# Lock-in of a whole-angle gyroscope: damping anisotropy from precession times

I want the angular gain, the damping anisotropy and the direction of least damping of a diamond hemispherical resonator run as a whole-angle gyroscope. I treat it as a model with two modes. All readings are made up for the exercise and rounded as data are.

## Conventions and readings

At azimuth $\varphi$, measured in the case, the radial displacement of the rim is $x\cos2\varphi+y\sin2\varphi$. A standing wave has $(x,y)=A(\cos\theta,\sin\theta)\cos\omega t$, so an antinode lies at $\varphi=\theta/2$. The case turns about the symmetry axis at an inertial rate $\Omega$, constant in each run and positive toward increasing $\varphi$. I define the angular gain $k>0$ by $\dot\theta=-k\Omega$ for isotropic damping. The gain of the antinode on the rim is then $k/2$.

In three runs the pattern precesses, and I record the passage time $T$ in which $\theta$ falls by $\pi$. In two runs it settles at a fixed angle.

| Run | $\Omega$ (rad/s) | Reading |
|---|---|---|
| 1 | 0.00900 | $T_1$ = 942 s |
| 2 | 0.20000 | $T_2$ = 28.35 s |
| 3 | 0.01500 | $T_3$ = 423 s |
| + | +0.00450 | $\theta_+$ = 0.098 rad |
| − | −0.00450 | $\theta_-$ = 0.840 rad |

The errors are independent, with standard deviations $\sigma_\Omega$ = 0.00002 rad/s for each rate, $\sigma_\theta$ = 0.003 rad for each angle, and a fraction $\epsilon$ = 0.2 % of each passage time. With the drive off at the rate of run 2, the amplitude falls over one passage by the factor $e^{-T_2/\tau}$, where $\tau$ = 10.0 ± 0.1 s.

## Equation for the pattern angle

I assume that the stiffness anisotropy is cancelled, so both modes have the frequency $\omega$. For $\mathbf q=(x,y)$, to first order in $\Omega$,

$$\ddot{\mathbf q}+2(\Gamma+k\Omega J-\beta)\dot{\mathbf q}+\omega^2\mathbf q=0,\qquad J=\begin{pmatrix}0&-1\\1&0\end{pmatrix}.$$

The real scalar $\beta$ represents a drive that sustains the amplitude. The symmetric matrix $\Gamma$ has the principal amplitude decay rates $\bar\gamma-G/2$, along the direction $\theta_0$, and $\bar\gamma+G/2$, perpendicular to it in the $(x,y)$ plane, with $G>0$.

I take the decay rates, $|\beta|$ and $k|\Omega|$ to be much smaller than $\omega$. Inserting $\mathbf q=\mathrm{Re}(\mathbf a\,e^{i\omega t})$ and keeping first order in these ratios gives

$$\dot{\mathbf a}=(\beta-\Gamma-k\Omega J)\,\mathbf a .$$

The quadrature $\mathrm{Im}(a_x^*a_y)$ is nulled, so I can choose $\mathbf a$ real, and the real coefficients keep it real. In the principal axes, $\mathbf a=A(\cos\psi,\sin\psi)$ with $\psi=\theta-\theta_0$. Projecting across and along $\mathbf a$ gives

$$\dot\psi=-k\Omega-\frac G2\sin2\psi,\qquad \frac{\dot A}{A}=\beta-\bar\gamma+\frac G2\cos2\psi. \tag{1}$$

The drive and the mean decay rate have dropped out of the angle equation.

**Locked pattern.** For $|k\Omega|<G/2$, that is for $|\Omega|$ below $\Omega_c=G/(2k)$, the angle equation has two fixed points modulo $\pi$. A small displacement from either changes at the relative rate $-G\cos2\psi$, so the stable one has $\cos2\psi>0$:

$$\theta=\theta_0-\tfrac12\arcsin(\Omega/\Omega_c). \tag{2}$$

The pattern then turns with the case and accumulates no angle.

**Precessing pattern.** For $|\Omega|>\Omega_c$, $\dot\psi$ keeps the sign of $-\Omega$. With $z=\pm\tan\psi$, the sign being that of $\Omega$,

$$T=\int_{-\infty}^{\infty}\frac{dz}{k|\Omega|(1+z^2)+Gz}=\frac{\pi}{\sqrt{(k\Omega)^2-(G/2)^2}} .$$

The mean precession rate therefore has the magnitude

$$\nu=\frac{\pi}{T}=\sqrt{(k\Omega)^2-(G/2)^2}. \tag{3}$$

By (1), $\int\cos2\psi\,dt$ is proportional to the change of $\ln|k\Omega+(G/2)\sin2\psi|$, which vanishes over one passage. The ring-down with $\beta=0$ thus gives $\bar\gamma=1/\tau$.

## Inversion

Equation (3) makes $\nu^2$ a straight line in $\Omega^2$. I fix the line with runs 1 and 2 and keep the other runs as checks:

$$k^2=\frac{\nu_2^2-\nu_1^2}{\Omega_2^2-\Omega_1^2},\qquad \frac{G^2}{4}=\frac{\Omega_1^2\nu_2^2-\Omega_2^2\nu_1^2}{\Omega_2^2-\Omega_1^2}. \tag{4}$$

The passage times give $\nu_1$ = 0.003335 rad/s and $\nu_2$ = 0.1108 rad/s. Hence $k$ = 0.554, $G$ = 0.00742 s⁻¹ and $\Omega_c$ = 0.00669 rad/s. This threshold lies between the rates of the locked runs and that of run 1, as the readings require.

With $k$ and $G$ fixed by (4), equation (3) gives the mean precession rate at any rotation rate above threshold, plotted here in units of $G/2$ against $|\Omega|/\Omega_c$. The rate is zero in the locked range, rises steeply just above $\Omega_c$, and approaches the line $k|\Omega|$ of isotropic damping from below. The curve passes through run 1 by construction, as it does through run 2 far off the plot at $\Omega_2/\Omega_c$ = 29.9, while run 3, at $\Omega_3/\Omega_c$ = 2.24, falls on it without having been used.

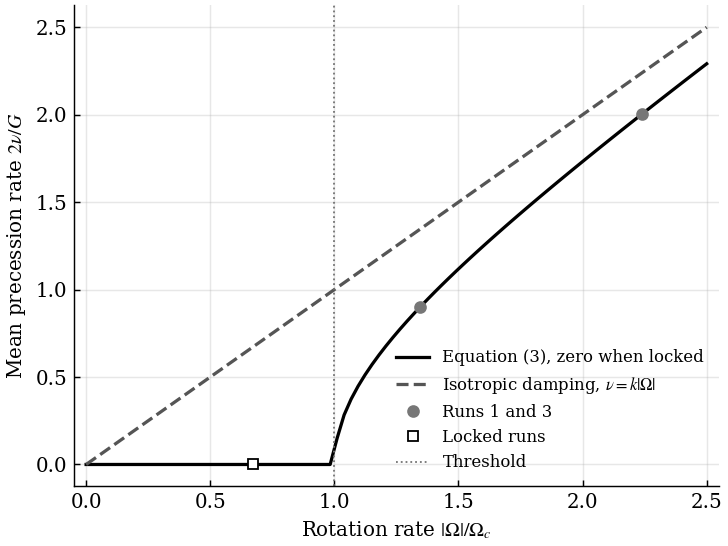

## How the errors carry through

I work to first order in the errors. Let $s_i=\Omega_i^2/\Omega_c^2$, so that $\nu_i^2=(G^2/4)(s_i-1)$. Differentiating the square of (3) and dividing by $G^2/2$ gives

$$\frac{\delta G}{G}-s_i\frac{\delta k}{k}=e_i,\qquad e_i\equiv s_i\frac{\delta\Omega_i}{\Omega_i}+(s_i-1)\frac{\delta T_i}{T_i}. \tag{5}$$

Each run contributes one error $e_i$, with variance

$$\sigma_i^2=s_i^2\frac{\sigma_\Omega^2}{\Omega_i^2}+(s_i-1)^2\epsilon^2 .$$

Solving (5) for runs 1 and 2, and using $\delta\Omega_c/\Omega_c=\delta G/G-\delta k/k$, I find

$$\frac{\delta k}{k}=\frac{e_1-e_2}{s_2-s_1},\qquad \frac{\delta G}{G}=\frac{s_2e_1-s_1e_2}{s_2-s_1},\qquad \frac{\delta\Omega_c}{\Omega_c}=\frac{(s_2-1)e_1-(s_1-1)e_2}{s_2-s_1}. \tag{6}$$

Since $e_1$ and $e_2$ are independent, their contributions add in squares. For example,

$$\frac{\sigma_G}{G}=\frac{\sqrt{s_2^2\sigma_1^2+s_1^2\sigma_2^2}}{s_2-s_1}.$$

Here $s_1$ = 1.81, $s_2$ = 893, $\sigma_1$ = 0.0043 and $\sigma_2$ = 1.8, which gives:

| Parameter | Value | Standard deviation |
|---|---|---|
| $k$ | 0.5544 | 0.0011 |
| $G$ (s⁻¹) | 0.007422 | 0.000042 |
| $\Omega_c$ (rad/s) | 0.006694 | 0.000031 |

The weight $s_i-1$ in (5) suppresses the timing error of a run near threshold. Had I paired run 2 with run 3, for which $s_3$ = 5.02, the relative error of $G$ would have risen from 0.57 % to 1.5 %.

Equation (6) also covers errors shared by the runs. A common scale error of the rates changes $k$ by the opposite fraction and leaves $G$ unchanged. A common offset $\delta\Omega$ gives

$$\frac{\delta G}{G}=\frac{\Omega_1\Omega_2}{\Omega_c^2(\Omega_1+\Omega_2)}\,\delta\Omega ,$$

which is 0.38 % for an offset equal to $\sigma_\Omega$.

## Two checks

**Run 3.** Equation (3) predicts a passage time of 422.2 s. Subtracting the error of this prediction from that of the reading, with (5) and (6), gives the relative residual

$$\frac{T_3-T_3^{\rm pred}}{T_3^{\rm pred}}=\frac{1}{s_3-1}\left[e_3-\frac{(s_2-s_3)e_1+(s_3-s_1)e_2}{s_2-s_1}\right].$$

Adding the three contributions in squares gives a standard deviation of 1.4 s. The residual is 0.8 s, within one standard deviation.

**Locked runs.** At the rates $\Omega_\pm=\pm\Omega_L$, equation (2) gives, with $D=\theta_--\theta_+$,

$$\theta_0=\frac{\theta_++\theta_-}{2},\qquad \Omega_c=\frac{\Omega_L}{\sin D}.$$

Differentiating (2) for each run, then taking the sum and the difference, I get

$$\delta\theta_0=\frac{\delta\theta_++\delta\theta_-}{2}+\frac{\delta\Omega_++\delta\Omega_-}{4\Omega_c\cos D},\qquad \frac{\delta\Omega_c}{\Omega_c}=\frac{\delta\Omega_+-\delta\Omega_-}{2\Omega_L}-\cot D\;\delta D .$$

A common rate offset cancels in this estimate of the threshold. The variances are

$$\sigma_{\theta_0}^2=\frac{\sigma_\theta^2}{2}+\frac{\sigma_\Omega^2}{8\Omega_c^2\cos^2D},\qquad \frac{\sigma_{\Omega_c}^2}{\Omega_c^2}=\frac{\sigma_\Omega^2}{2\Omega_L^2}+2\sigma_\theta^2\cot^2D .$$

The results are $\theta_0$ = 0.4690 ± 0.0026 rad and $\Omega_c$ = 0.006659 ± 0.000037 rad/s. The two thresholds come from separate readings and differ by 0.72 times their combined standard deviation, so the locked and precessing runs are consistent with one damping anisotropy.

## The inferred resonator

The principal decay times $(1/\tau\mp G/2)^{-1}$ are 10.4 s and 9.6 s. The least damped standing wave has an antinode at the rim azimuth $\theta_0/2$ = 0.234 rad, and the gain on the rim is $k/2$ = 0.277.

By (3), reading the rotation rate as $\nu/k$ underestimates $|\Omega|$ above threshold by the fraction $1-\sqrt{1-\Omega_c^2/\Omega^2}$. In run 1 this shortfall is 33 %. Keeping it below a fraction $\eta$ requires

$$|\Omega|>\frac{\Omega_c}{\sqrt{1-(1-\eta)^2}},$$

which for $\eta$ = 1 % means rates above 0.0475 rad/s.